\paragraph{At the statement of the result.}
The $1s$ electron of a hydrogen-like ion changes the nuclear Zeeman energy from $-\boldsymbol\mu\cdot\mathbf B$ to $-(1-\sigma)\,\boldsymbol\mu\cdot\mathbf B$. With $\lambda=Z\alpha$ and $\gamma=\sqrt{1-\lambda^2}$, the shielding constant for a point nucleus is
\begin{equation}\label{eq:point}
\begin{split}
\sigma_{\rm pt}&=-\frac49\,Z\alpha^2\left[\frac13-\frac1{6(1+\gamma)}+\frac2\gamma-\frac3{2\gamma-1}\right]\\
&=\frac{Z\alpha^2}{3}\left[1+\frac{97}{36}\lambda^2+O(\lambda^4)\right].
\end{split}
\end{equation}
``Point nucleus'' combines two assumptions, a point charge and a point magnetic dipole. The second is dropped here. The other premises stay: the electron obeys the Dirac equation in external fields, the nucleus is an infinitely heavy point charge with a rigid magnetisation, the energy is taken to first order in each of $\boldsymbol\mu$ and $\mathbf B$, and $\frac12<\gamma<1$. The units are $\hbar=m_e=c=1$ with $e^2=4\pi\alpha$, and the electron has charge $-e$. The unperturbed Hamiltonian is $H_0=\boldsymbol\alpha\cdot\mathbf p+\beta-\lambda/r$, and its ground state $\psi_0$ has energy $\gamma$.

\paragraph{At ``point dipole'': where the assumption enters.}
Let the magnetisation be $\boldsymbol\mu\,n(r)$, where $n$ is spherically symmetric, non-negative, normalised to one and zero beyond a radius $R$. Its vector potential is $-\boldsymbol\mu\times\nabla$ applied to the Coulomb potential of $n$. Gauss's law therefore gives
\begin{equation}
\mathbf A_\mu=\frac{\boldsymbol\mu\times\mathbf r}{4\pi r^3}\,F(r),\qquad
F(r)=4\pi\int_0^r n(r')\,r'^2\,dr' .
\end{equation}
The point-dipole assumption is the replacement of the enclosed fraction $F$ by $1$ at every $r>0$. The uniform field has $\mathbf A_B=\frac12\mathbf B\times\mathbf r$, and each potential perturbs the electron by $e\,\boldsymbol\alpha\cdot\mathbf A$.

\paragraph{At ``cross term'': why one number suffices.}
For fixed vectors $\boldsymbol\mu$ and $\mathbf B$, both perturbations are odd under time reversal of the electron. Their second-order cross term is thus a Hermitian, time-even operator in the $1s$ Kramers doublet, which makes it a multiple of the unit matrix. Rotational invariance then fixes the form $\sigma\,\boldsymbol\mu\cdot\mathbf B$. We may put both vectors along the polar axis, labelled $3$, and take $m_j=\frac12$:
\begin{equation}
V_B=\frac{eB}{2}\,r\,T,\qquad V_\mu=\frac{e\mu}{4\pi}\,\frac{F}{r^2}\,T,\qquad T=(\hat{\mathbf r}\times\boldsymbol\alpha)_3 .
\end{equation}
The cross term is
\begin{equation}\label{eq:cross}
\sigma\mu B=2\,{\rm Re}\,\langle\psi_0|V_\mu|\psi_B\rangle,\qquad
(\gamma-H_0)\psi_B=\bigl(V_B-\langle\psi_0|V_B|\psi_0\rangle\bigr)\psi_0 ,
\end{equation}
with $\psi_B$ orthogonal to $\psi_0$. Solving for $\psi_B$ sums over all intermediate states, those of negative energy included. Since $\psi_B$ does not contain $F$, one solution serves for every magnetisation profile.

\paragraph{At the angular reduction: two channels.}
Write a spinor as $r^{-1}(P\,\Omega_\kappa,\ iQ\,\Omega_{-\kappa})$, with $\Omega_{-\kappa}=-\boldsymbol\tau\cdot\hat{\mathbf r}\,\Omega_\kappa$ and $\boldsymbol\tau$ the Pauli matrices. On the pair $(P,Q)$, $H_0$ acts as
\begin{equation}
h_\kappa=\begin{pmatrix}1-\lambda/r&-d/dr+\kappa/r\\ d/dr+\kappa/r&-1-\lambda/r\end{pmatrix}.
\end{equation}
From here on $P$ and $Q$ belong to the ground state, $\kappa=-1$. With $z=2\lambda r$,
\begin{equation}
P=\sqrt{\tfrac12(1+\gamma)D},\qquad Q=-\sqrt{\tfrac12(1-\gamma)D},\qquad
D\,dr=\frac{z^{2\gamma}e^{-z}\,dz}{\Gamma(2\gamma+1)} .
\end{equation}
Hence $PQ=-\lambda D/2$. Angle brackets around a function of $z$ denote its average over $D$, so that $\langle z^k\rangle=\Gamma(2\gamma+1+k)/\Gamma(2\gamma+1)$.

The operator $T$ interchanges $P$ and $Q$ and turns the upper angular spinor $\Omega_{-1}$ into $(\cos\theta\,\boldsymbol\tau\cdot\hat{\mathbf r}-\tau_3)\Omega_{-1}$. As a component of an even-parity vector it reaches $s_{1/2}$ and $d_{3/2}$, so this spinor equals $a_{-1}\Omega_{-1}+a_2\Omega_2$. Its projection on $\Omega_{-1}$ is the angular mean of $\cos^2\theta-1$, and its squared norm is the mean of $\sin^2\theta$. Therefore $a_{-1}=-\frac23$ and $a_2^2=\frac23-\frac49=\frac29$.

Let the radial pair of $\psi_B$ in channel $\kappa$ be $\frac12eB\,a_\kappa(X_\kappa,Y_\kappa)$. Equation~\eqref{eq:cross} becomes
\begin{equation}\label{eq:radial}
(\gamma-h_\kappa)\begin{pmatrix}X_\kappa\\Y_\kappa\end{pmatrix}
=r\begin{pmatrix}Q\\P\end{pmatrix}-w\,\delta_{\kappa,-1}\begin{pmatrix}P\\Q\end{pmatrix},
\end{equation}
where $w=2\int rPQ\,dr=-\frac12(2\gamma+1)$. Substitute $X_\kappa=\frac12(u_\kappa-v_\kappa)P$ and $Y_\kappa=\frac12(u_\kappa+v_\kappa)Q$. Divide the upper equation by $Q$ and the lower by $P$, and form their difference and sum. With primes for $d/dz$,
\begin{equation}\label{eq:uv}
\begin{split}
u_\kappa'+\frac{1-\kappa}{z}\,v_\kappa&=-\frac{\gamma(2\gamma+1)}{2\lambda^2}\,\delta_{\kappa,-1},\\
v_\kappa'+\Bigl(\frac{2\gamma}{z}-1\Bigr)v_\kappa-\frac{1+\kappa}{z}\,u_\kappa&=\frac{z-(2\gamma+1)\,\delta_{\kappa,-1}}{2\lambda^2}.
\end{split}
\end{equation}
The matrix element of $V_\mu$ contains $PY_\kappa+QX_\kappa=u_\kappa PQ$. Thus $\sigma=\alpha\sum_\kappa a_\kappa^2\int F\,u_\kappa PQ\,r^{-2}\,dr$, or
\begin{equation}\label{eq:master}
\sigma=-\frac{4\alpha\lambda^3}{9}\left\langle F\,\frac{2u_{-1}+u_2}{z^2}\right\rangle .
\end{equation}
The assumption under examination is the single factor $F$ in this average.

\paragraph{At the $s_{1/2}$ channel.}
For $\kappa=-1$ the second of Eqs.~\eqref{eq:uv} has the normalisable solution $v_{-1}=-z/(2\lambda^2)$. The first then makes $u_{-1}$ linear in $z$. Orthogonality to $\psi_0$ reads $\langle u_{-1}\rangle=\gamma\langle v_{-1}\rangle$ and fixes the constant of integration:
\begin{equation}\label{eq:us}
u_{-1}=-(2\gamma+1)+\frac{2-\gamma-2\gamma^2}{2\lambda^2}\,z .
\end{equation}

\paragraph{At the $d_{3/2}$ channel.}
For $\kappa=2$ the first of Eqs.~\eqref{eq:uv} gives $v_2=zu_2'$, and the second becomes
\begin{equation}\label{eq:L}
Lu_2=\frac{z^2}{2\lambda^2},\qquad L=z^2\frac{d^2}{dz^2}+(1+2\gamma-z)\,z\frac{d}{dz}-3 .
\end{equation}
Define $\nu=\sqrt{\gamma^2+3}-\gamma$, which lies between $1$ and $2$. Then
\begin{equation}
Lz^k=(k-\nu)(k+\nu+2\gamma)\,z^k-k\,z^{k+1}.
\end{equation}
The coefficients of a series solution obey $(k+1-\nu)(k+1+\nu+2\gamma)\,C_{k+1}=k\,C_k$, which is solved by
\begin{equation}
C_k=\frac{\Gamma(2-\nu)\,\Gamma(2+\nu+2\gamma)\,\Gamma(k)}{\Gamma(k+1-\nu)\,\Gamma(k+1+\nu+2\gamma)} .
\end{equation}
With this normalisation $L$ maps the series starting at $k=2$ to $z^2$, and it annihilates the series starting at $k=\nu$. The other homogeneous solution starts as $z^{-\nu-2\gamma}$ and is not normalisable at the origin. For large $k$, $C_k$ approaches a constant times $1/\Gamma(k+2\gamma+2)$, so both series grow as the same multiple of $z^{-2\gamma-1}e^z$. Normalisability at infinity requires this growth to cancel, which selects their difference:
\begin{equation}\label{eq:ud}
u_2=\frac1{2\lambda^2}\sum_{j=0}^\infty\left(C_{2+j}\,z^{2+j}-C_{\nu+j}\,z^{\nu+j}\right)
=-\frac{C_\nu}{2\lambda^2}\,z^\nu+O(z^2).
\end{equation}
At the origin $u_2$ vanishes, whereas $u_{-1}$ stays finite.

\paragraph{At the closed form: setting $F=1$.}
The $s_{1/2}$ part of Eq.~\eqref{eq:master} follows from $\langle z^{-1}\rangle=1/(2\gamma)$ and $\langle z^{-2}\rangle=1/[2\gamma(2\gamma-1)]$. For the $d_{3/2}$ part, note that $L(3/z+1)=-6(1+\gamma)/z$ and that $L$ is symmetric with the weight $z^{2\gamma-1}e^{-z}$. The boundary terms vanish as $z^{2\gamma-1+\nu}$ at the origin and exponentially at infinity. Moving $L$ onto $u_2$ and using Eq.~\eqref{eq:L} gives
\begin{equation}
\left\langle\frac{u_2}{z^2}\right\rangle=-\frac{\langle3+z\rangle}{12\lambda^2(1+\gamma)}=-\frac{2+\gamma}{6\lambda^2(1+\gamma)} .
\end{equation}
The two channels together yield
\begin{equation}
\sigma_{\rm pt}=\frac{2\alpha\lambda}{9}\left[\frac{4-\gamma-2\gamma^2}{\gamma(2\gamma-1)}+\frac{2+\gamma}{3(1+\gamma)}\right],
\end{equation}
whose partial fractions are Eq.~\eqref{eq:point}.

\paragraph{At the same step, with $F$ kept.}
Subtracting the point value from Eq.~\eqref{eq:master} leaves an integral over the nuclear interior, up to $z_R=2\lambda R$:
\begin{equation}\label{eq:delta}
\delta\sigma=\sigma-\sigma_{\rm pt}=\frac{4\alpha\lambda^3}{9\,\Gamma(2\gamma+1)}\int_0^{z_R}(1-F)\,z^{2\gamma-2}e^{-z}\,(2u_{-1}+u_2)\,dz .
\end{equation}
In ordinary units $z_R=2ZR/a_0$, with $a_0$ the Bohr radius. For $z_R\ll1$ expand the integrand by means of Eqs.~\eqref{eq:us} and~\eqref{eq:ud}:
\begin{equation}
e^{-z}(2u_{-1}+u_2)=-2(2\gamma+1)+\frac{b}{\lambda^2}\,z-\frac{C_\nu}{2\lambda^2}\,z^\nu+O(z^2),
\end{equation}
where $b=2\lambda^2(2\gamma+1)+2-\gamma-2\gamma^2$. Integration by parts turns each power into a moment of the magnetisation:
\begin{equation}
\int_0^{z_R}(1-F)\,z^{k-1}\,dz=\frac{M_k}{k},\qquad M_k=\int n(r)\,(2\lambda r)^k\,d^3r\qquad(k>0).
\end{equation}
The constant term gives the first correction,
\begin{equation}\label{eq:first}
\delta\sigma_1=-\frac{8\alpha\lambda^3}{9}\,\frac{2\gamma+1}{(2\gamma-1)\,\Gamma(2\gamma+1)}\,M_{2\gamma-1}.
\end{equation}
It is negative, comes from the $s_{1/2}$ channel, and scales as $R^{2\gamma-1}$ for a profile of fixed shape. The next two terms give
\begin{equation}\label{eq:second}
\delta\sigma_2=\frac{4\alpha\lambda}{9\,\Gamma(2\gamma+1)}\left[\frac{b\,M_{2\gamma}}{2\gamma}-\frac{C_\nu\,M_{2\gamma-1+\nu}}{2(2\gamma-1+\nu)}\right],
\end{equation}
and at fixed $Z$ the remainder is of order $z_R^{2\gamma+1}$.

\paragraph{At the first correction: what it measures.}
As $r\to0$, Eq.~\eqref{eq:us} gives $\psi_B\to\frac16eB(2\gamma+1)\psi_0$ for $m_j=\frac12$. The field thus changes the electron density at the nucleus by the fraction $\frac13eB(2\gamma+1)$. The first-order hyperfine energy of a point dipole in this state is $(e\mu/4\pi)\,\frac23\lambda\,\langle r^{-2}\rangle$. The product of the two is $\sigma_c\,\mu B$, with
\begin{equation}
\sigma_c=\frac{4\alpha\lambda^3}{9}\,\frac{2\gamma+1}{\gamma(2\gamma-1)} .
\end{equation}
This is the share of $\sigma_{\rm pt}$ that comes from the constant in $u_{-1}$. Spreading the dipole lowers the hyperfine energy by the fraction $\langle(1-F)z^{-2}\rangle/\langle z^{-2}\rangle$, the Bohr--Weisskopf correction. Calling its leading term $\epsilon$, we can rewrite Eq.~\eqref{eq:first} as
\begin{equation}\label{eq:eps}
\delta\sigma_1=-\epsilon\,\sigma_c,\qquad \epsilon=\frac{M_{2\gamma-1}}{\Gamma(2\gamma)} .
\end{equation}
The hyperfine reduction factor therefore applies to the part $\sigma_c$ of the shielding, which for small $\lambda$ is the fraction $4\lambda^2$ of the whole.

The pole of Eq.~\eqref{eq:point} at $\gamma=\frac12$ is contained in $\sigma_c$, through $\langle z^{-2}\rangle$. As $\gamma\to\frac12$, $1-\epsilon$ vanishes in proportion to $2\gamma-1$, and $\sigma_c(1-\epsilon)$ stays finite. The pole is a consequence of the point-dipole assumption.

\paragraph{At the word ``first'': the order of the terms.}
Equation~\eqref{eq:second} has one more power of the radius than Eq.~\eqref{eq:first}, up to shifts of order $\lambda^2$ in the exponents, but its prefactor has two fewer powers of $\lambda$. To compare them for a light ion, put $\gamma=\nu=1$ in the coefficients and exponents, so that $b=-1$ and $C_\nu=1$. With $\sigma_0=\alpha\lambda/3$,
\begin{equation}\label{eq:light}
\frac{\delta\sigma_1}{\sigma_0}\simeq-4\lambda^2M_1=-8(Z\alpha)^2\,\frac{Z\,\overline{r}}{a_0},\qquad
\frac{\delta\sigma_2}{\sigma_0}\simeq-\frac{M_2}{2}=-2\,\frac{Z^2\,\overline{r^2}}{a_0^2},
\end{equation}
where the bars denote averages over $n$, in ordinary units. In the nonrelativistic limit $\lambda^2(2u_{-1}+u_2)\to-\frac32z$, and Eq.~\eqref{eq:master} reduces to Lamb's diamagnetic formula with the profile included, $\sigma=\frac13\alpha\langle F/r\rangle$. That formula yields the second of Eqs.~\eqref{eq:light} and lacks the first.

For a uniformly magnetised sphere, $F=(r/R)^3$ inside and $M_k=3z_R^k/(k+3)$. The ratio of the two terms is then
\begin{equation}\label{eq:ratio}
\frac{\delta\sigma_2}{\delta\sigma_1}\simeq\frac{z_R}{10\lambda^2}.
\end{equation}
For $\delta\sigma_1$ to dominate in a light ion, $z_R\ll10\lambda^2$ is needed in addition to $z_R\ll1$.

\paragraph{At the numbers for $^{13}$C$^{5+}$.}
Here $Z=6$, so $\lambda=0.04378$ and $\gamma=0.999041$. As a model of the nucleus take a uniformly magnetised sphere with an assumed radius $R=3$~fm. The corrections below belong to this model. It has $z_R=6.80 \times 10^{-4}$ and $\epsilon=5.18 \times 10^{-4}$.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value\\
\hline
Nonrelativistic point value $\sigma_0$ & $1.06503 \times 10^{-4}$\\
Dirac point value $\sigma_{\rm pt}$ & $1.07054 \times 10^{-4}$\\
Part $\sigma_c$ of the point value & $8.19 \times 10^{-7}$\\
First correction $\delta\sigma_1$ & $-4.24 \times 10^{-10}$\\
Next correction $\delta\sigma_2$ & $-1.49 \times 10^{-11}$\\
$\delta\sigma$ by quadrature of Eq.~\eqref{eq:delta} & $-4.39 \times 10^{-10}$\\
\hline
\end{tabular}
\end{center}

The quadrature uses three terms of each series in Eq.~\eqref{eq:ud} and differs from $\delta\sigma_1+\delta\sigma_2$ by $5.6 \times 10^{-15}$. The ratio $\delta\sigma_2/\delta\sigma_1$ is $0.035$, against $0.035$ from Eq.~\eqref{eq:ratio}, so the first correction dominates. In all, spreading the dipole lowers the shielding by the fraction $4.10 \times 10^{-6}$ of $\sigma_{\rm pt}$, or $8.0 \times 10^{-4}$ of the relativistic part $\sigma_{\rm pt}-\sigma_0$.

The fractional reduction $-\delta\sigma/\sigma_{\rm pt}$ of the shielding is plotted against $Z$, together with the contributions of $\delta\sigma_1$ and $\delta\sigma_2$, for a uniformly magnetised sphere whose radius is held at $R=3$~fm. For light ions the first contribution grows roughly as $Z^3$ and the second as $Z^2$, in agreement with Eq.~\eqref{eq:light}. The first correction, which Lamb's formula lacks, is the larger one already at $Z=1$, and its curve merges with that of the quadrature as $Z$ rises.

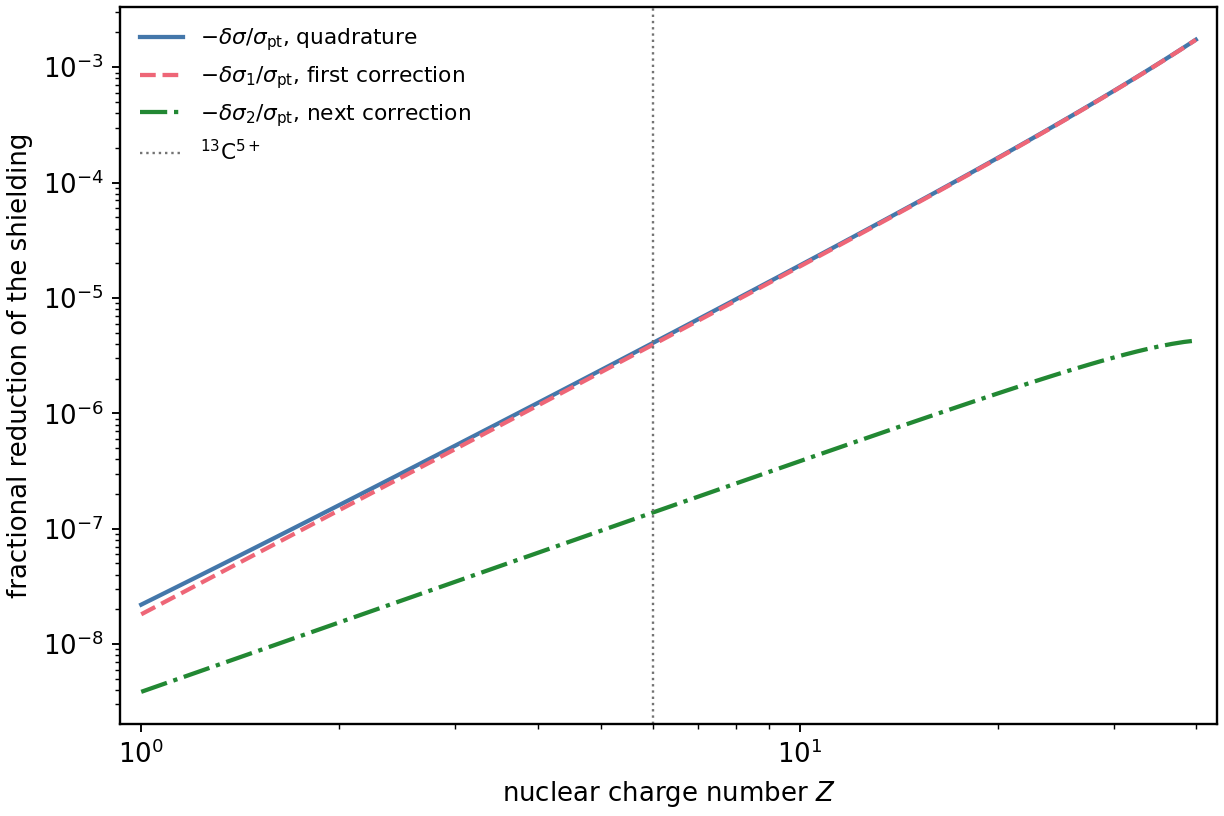

The dependence on the shape of the profile has a bound. Since $0<2\gamma-1<2$ and $n\ge0$, Jensen's inequality gives $M_{2\gamma-1}\le M_2^{\gamma-1/2}$, with equality for a thin shell. Among all such profiles with the model's root-mean-square radius of $2.32$~fm, $|\delta\sigma_1|$ is therefore at most $4.38 \times 10^{-10}$, which is $1.03$ times the value for the sphere.

\paragraph{At the extraction of the moment.}
A determination of the nuclear Zeeman coefficient of the ion gives the shielded moment $\mu_{\rm eff}=(1-\sigma)\mu$. Dividing by the point-dipole factor gives $\mu_{\rm pt}=\mu_{\rm eff}/(1-\sigma_{\rm pt})$, which differs from the bare moment by
\begin{equation}
\frac{\mu_{\rm pt}-\mu}{\mu}=-\frac{\delta\sigma}{1-\sigma_{\rm pt}} .
\end{equation}
Because $\delta\sigma$ is negative, the point-dipole formula overestimates the magnitude of the moment. For the model of $^{13}$C$^{5+}$ the fractional excess is $4.4 \times 10^{-10}$, and the assumption biases the extracted moment by more than its uncertainty when the relative uncertainty of $\mu_{\rm eff}$ is below this figure.